# Mean sheath voltages controlled by waveform asymmetry

Two identical sheaths in a capacitive reactor can carry different mean voltages when the driving waveform has unequal positive and negative peaks. This guide derives both means from the charge in the sheaths. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and sign conventions

A plasma fills the gap between a powered electrode and a grounded electrode. All potentials are measured from ground. The following premises define the model.

1. **Drive.** The powered electrode has the potential $\phi(t)+\eta$. Here $\phi(t)$ is continuous, non-constant and periodic, with zero mean, $\langle\phi\rangle=0$. The constant $\eta$ is the dc self-bias, which a blocking capacitor allows to develop. Angle brackets denote the mean over one period.
2. **Bulk.** The plasma between the sheaths has no electric field, so it has one potential at each instant.
3. **Sheaths.** Each sheath has a sharp edge and contains positive ions of charge $e$ at a uniform, time-independent density $n$. It contains no electrons and no negative ions.
4. **Identity.** Both sheaths have the same $n$ and the same electrode area $A$.
5. **Charge.** The sum of the positive charges in the two sheaths, $Q_t>0$, is constant during the period.
6. **Collapse.** Each sheath charge falls to zero at some instant in every period.

Let $U_p(t)\ge 0$ and $U_g(t)\ge 0$ be the potential drops from the plasma to the powered and grounded electrodes. Both are counted as positive when the plasma is at the higher potential. The highest and lowest values of $\phi$ are $\phi_{\max}$ and $\phi_{\min}$, and half the peak-to-peak voltage is

$$D=\frac{\phi_{\max}-\phi_{\min}}{2}>0 .$$

## 2. From charge to voltage in one sheath

**Predict.** If the charge in a sheath doubles at fixed ion density, by what factor does the voltage drop grow?

Let $y$ be the distance from the sheath edge toward the electrode, and let $s$ be the instantaneous sheath thickness. The field vanishes at $y=0$ because the bulk is field-free. Gauss's law with the uniform charge density $en$ gives

$$E(y)=\frac{en}{\varepsilon_0}\,y .$$

The field points toward the electrode, so the plasma is at the higher potential. The drop is the integral of this field:

$$U=\int_0^s \frac{en}{\varepsilon_0}\,y\,dy=\frac{en s^2}{2\varepsilon_0}.$$

The charge in the sheath is $Q=enAs$, so $s=Q/(enA)$. Substitution gives

$$U=KQ^2,\qquad K=\frac{1}{2en\varepsilon_0A^2}.$$

Doubling the charge therefore multiplies the drop by four. By premise 4, the same constant $K$ applies to both sheaths.

## 3. Voltage balance across the gap

**Predict.** Starting at ground and moving through the plasma to the powered electrode, which drop enters with a plus sign?

Crossing the grounded sheath into the plasma raises the potential from zero to $U_g$. Crossing the powered sheath from the plasma to its electrode lowers the potential by $U_p$. The bulk adds nothing, so

$$\phi+\eta=U_g-U_p=K\left(Q_g^2-Q_p^2\right).$$

The two charges are linked by premise 5, $Q_p+Q_g=Q_t$. Define the fraction of the charge in the powered sheath:

$$q=\frac{Q_p}{Q_t},\qquad 1-q=\frac{Q_g}{Q_t},\qquad 0\le q\le 1 .$$

**Predict.** Each sheath is quadratic in its charge. Is their difference also quadratic in $q$?

Factor the difference of squares:

$$Q_g^2-Q_p^2=(Q_g+Q_p)(Q_g-Q_p)=Q_t^2\,(1-2q).$$

The quadratic terms cancel. With $S=KQ_t^2$, the balance becomes

$$\phi+\eta=S(1-2q).$$

The applied potential is thus linear in the charge fraction, although each separate drop is quadratic in it. The cancellation uses the equality of the two constants $K$.

## 4. The two collapses fix the bias

The balance still contains two unknown constants, $S$ and $\eta$. Premise 6 supplies two conditions.

**Predict.** Does the powered sheath collapse at the highest or the lowest value of $\phi$?

Since $S>0$, the right-hand side decreases as $q$ increases. The smallest $q$ therefore occurs at $\phi_{\max}$. The powered sheath collapses at some instant, so this smallest value is $q=0$. Likewise, the largest $q$ occurs at $\phi_{\min}$, and collapse of the grounded sheath makes this value $q=1$. Hence

$$\phi_{\max}+\eta=S,\qquad \phi_{\min}+\eta=-S .$$

Subtracting the second equation from the first gives $2S=\phi_{\max}-\phi_{\min}$, so

$$S=D .$$

Adding the equations gives

$$\eta=-\frac{\phi_{\max}+\phi_{\min}}{2}.$$

A waveform whose positive peak exceeds the magnitude of its negative peak produces a negative bias. Equal peak magnitudes produce zero bias.

The constant $D$ also has a direct meaning. When one sheath has collapsed, the other holds all the charge $Q_t$ and has the drop $KQ_t^2=D$. Both sheaths therefore have the same maximum drop, whatever the bias.

## 5. Instantaneous sheath drops

With $S=D$, solve the linear balance for the charge fractions:

$$q=\frac{D-\eta-\phi}{2D},\qquad 1-q=\frac{D+\eta+\phi}{2D}.$$

The drops are $U_p=KQ_t^2q^2=Dq^2$ and $U_g=D(1-q)^2$. Therefore

$$U_p(t)=\frac{[D-\eta-\phi(t)]^2}{4D},\qquad
U_g(t)=\frac{[D+\eta+\phi(t)]^2}{4D}.$$

The definitions of $D$ and $\eta$ simplify the constants in the brackets:

$$D-\eta=\phi_{\max},\qquad D+\eta=-\phi_{\min}.$$

So $U_p$ is the squared distance of $\phi$ from its upper peak, divided by $4D$. Similarly, $U_g$ is the squared distance from its lower peak, divided by $4D$.

## 6. Time averages

**Predict.** On expanding the square in $U_p$, which term disappears from the mean?

Expand before averaging:

$$U_p=\frac{(D-\eta)^2-2(D-\eta)\phi+\phi^2}{4D}.$$

Both $D$ and $\eta$ are constants. The middle term averages to zero because $\langle\phi\rangle=0$. The same argument applies to $U_g$, whose middle term is $+2(D+\eta)\phi$. The results are

$$\boxed{\langle U_p\rangle=\frac{(D-\eta)^2+\langle\phi^2\rangle}{4D}},\qquad
\boxed{\langle U_g\rangle=\frac{(D+\eta)^2+\langle\phi^2\rangle}{4D}} .$$

In terms of the peaks, they read

$$\langle U_p\rangle=\frac{\phi_{\max}^2+\langle\phi^2\rangle}{2(\phi_{\max}-\phi_{\min})},\qquad
\langle U_g\rangle=\frac{\phi_{\min}^2+\langle\phi^2\rangle}{2(\phi_{\max}-\phi_{\min})}.$$

Neither $n$ nor $A$ remains. Within the premises, three properties of the waveform determine both means: its upper peak, its lower peak and its mean square.

**Predict.** What must the difference between the two means equal?

Averaging the original balance $\phi+\eta=U_g-U_p$ gives $\langle U_g\rangle-\langle U_p\rangle=\eta$. The boxed formulas agree:

$$\frac{(D+\eta)^2-(D-\eta)^2}{4D}=\frac{4D\eta}{4D}=\eta .$$

A negative bias therefore means a larger mean drop at the powered electrode.

For a single cosine, $\phi=V_0\cos\omega t$ with $V_0>0$, the peaks are $\pm V_0$. Thus $D=V_0$, $\eta=0$ and $\langle\phi^2\rangle=V_0^2/2$. Both means equal $3V_0/8$.

## 7. A fundamental plus its second harmonic

Now take two components of equal amplitude:

$$\phi(t)=V_0\left(\cos\omega t+\cos2\omega t\right),\qquad V_0>0 .$$

**Predict.** The upper peak is $2V_0$, reached when both cosines equal one. Is the lower peak $-2V_0$?

Set $c=\cos\omega t$, so that $-1\le c\le1$. Using $\cos2\omega t=2c^2-1$ and completing the square,

$$\frac{\phi}{V_0}=2c^2+c-1=2\left(c+\frac14\right)^2-\frac98 .$$

The square vanishes at $c=-1/4$, which lies in the allowed interval. It is largest at $c=1$, the point of the interval farthest from $-1/4$. Therefore

$$\phi_{\min}=-\frac98V_0,\qquad \phi_{\max}=2V_0 .$$

The two cosines never reach $-1$ together, since $\cos\omega t=-1$ implies $\cos2\omega t=1$. The definitions now give

$$D=\frac12\left(2+\frac98\right)V_0=\frac{25}{16}V_0,\qquad
\eta=-\frac12\left(2-\frac98\right)V_0=-\frac{7}{16}V_0 .$$

For the mean square, expand

$$\frac{\phi^2}{V_0^2}=\cos^2\omega t+\cos^22\omega t+2\cos\omega t\cos2\omega t .$$

Each squared cosine averages to $1/2$. The cross term equals $\cos\omega t+\cos3\omega t$, which averages to zero. Hence $\langle\phi^2\rangle=V_0^2$.

Insert $D-\eta=2V_0$ and $D+\eta=9V_0/8$ into the boxed formulas, with $4D=25V_0/4$:

$$\langle U_p\rangle=\frac{4+1}{25/4}V_0=\frac45V_0,$$

$$\langle U_g\rangle=\frac{81/64+1}{25/4}V_0=\frac{145}{64}\cdot\frac{4}{25}V_0=\frac{29}{80}V_0 .$$

Their difference, $\langle U_g\rangle-\langle U_p\rangle=(29-64)V_0/80=-7V_0/16$, reproduces the bias.

## 8. Phase as the control

Keep both amplitudes fixed and introduce a phase $\theta$ in the fundamental:

$$\phi_\theta(t)=V_0\left[\cos(\omega t+\theta)+\cos2\omega t\right].$$

The two components have different frequencies, so their product still averages to zero. Thus $\langle\phi_\theta^2\rangle=V_0^2$ for every $\theta$. The phase acts on the mean drops through the peaks.

**Predict.** Which phase exchanges the two mean drops?

Choose $\theta=\pi/2$ and evaluate the waveform a time $\pi/(2\omega)$ later:

$$\phi_{\pi/2}\!\left(t+\frac{\pi}{2\omega}\right)
=V_0\left[\cos(\omega t+\pi)+\cos(2\omega t+\pi)\right]=-\phi_0(t).$$

A time shift changes neither the peaks nor the mean square. Apart from such a shift, the phase $\pi/2$ reverses the sign of the original waveform. The reversal turns $\phi_{\max}$ into $-\phi_{\min}$ and $\phi_{\min}$ into $-\phi_{\max}$. It leaves $D$ unchanged, reverses $\eta$ and exchanges the two mean drops:

$$\theta=\frac{\pi}{2}:\qquad \langle U_p\rangle=\frac{29}{80}V_0,\qquad \langle U_g\rangle=\frac45V_0 .$$

**Predict.** What happens halfway, at $\theta=\pi/4$?

Reflect time about $\pi/(4\omega)$, which replaces $t$ by $\pi/(2\omega)-t$:

$$\phi_{\pi/4}\!\left(\frac{\pi}{2\omega}-t\right)
=V_0\left[\cos\!\left(\frac{3\pi}{4}-\omega t\right)+\cos(\pi-2\omega t)\right]
=-\phi_{\pi/4}(t).$$

Every value of this waveform is therefore accompanied by its negative. The peaks have equal magnitude, the bias is zero and the two mean drops are equal. The phases $0$, $\pi/4$ and $\pi/2$ thus give a larger mean drop at the powered electrode, equal mean drops, and a larger mean drop at the grounded electrode.

Turning the phase from $0$ through $\pi/4$ to $\pi/2$ exchanges the two mean drops continuously, as the plot of both means in units of $V_0$ shows, with the two component amplitudes held equal to $V_0$. The mean drop at the powered electrode falls while that at the grounded electrode rises, and the curves cross at $\theta=\pi/4$.

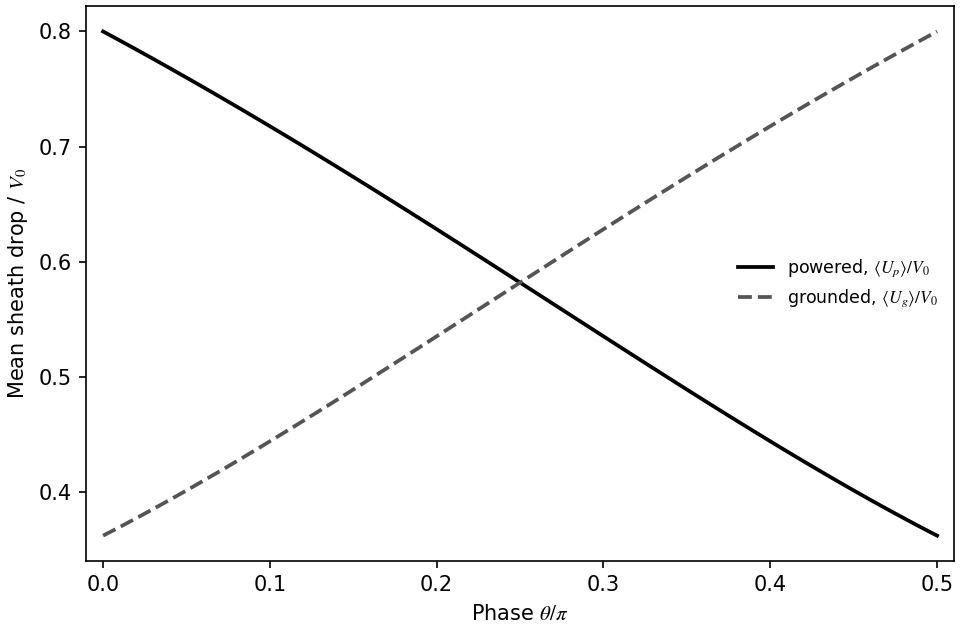

## 9. Numerical illustration: an oxygen plasma step in atomic layer deposition

Consider a model reactor for the oxygen plasma step of oxide atomic layer deposition. The wafer lies on the grounded electrode, and each frequency component has the amplitude $V_0$ = 50 V. The reactor is taken to satisfy the six premises, so the values below are results of this model. No plasma density is needed, because $n$ has cancelled.

**Predict.** Which of the phases $0$ and $\pi/2$ gives the wafer the smaller mean sheath drop?

For $\theta=0$, the peaks are 100 V and −56.2 V. They give $D$ = 78.1 V and $\eta$ = −21.9 V. The boxed formulas, together with the exchange rule for $\theta=\pi/2$, yield:

| Phase $\theta$ | Self-bias (V) | Mean powered drop (V) | Mean grounded drop, at the wafer (V) |
|---|---:|---:|---:|
| $0$ | −21.9 | 40 | 18.1 |
| $\pi/2$ | 21.9 | 18.1 | 40 |

The phase $0$ gives the smaller mean drop at the wafer. Changing the phase to $\pi/2$ raises that drop from 18.1 V to 40 V, a factor of 2.21, while both component amplitudes stay at 50 V. The maximum instantaneous drop at the wafer is 78.1 V in both cases.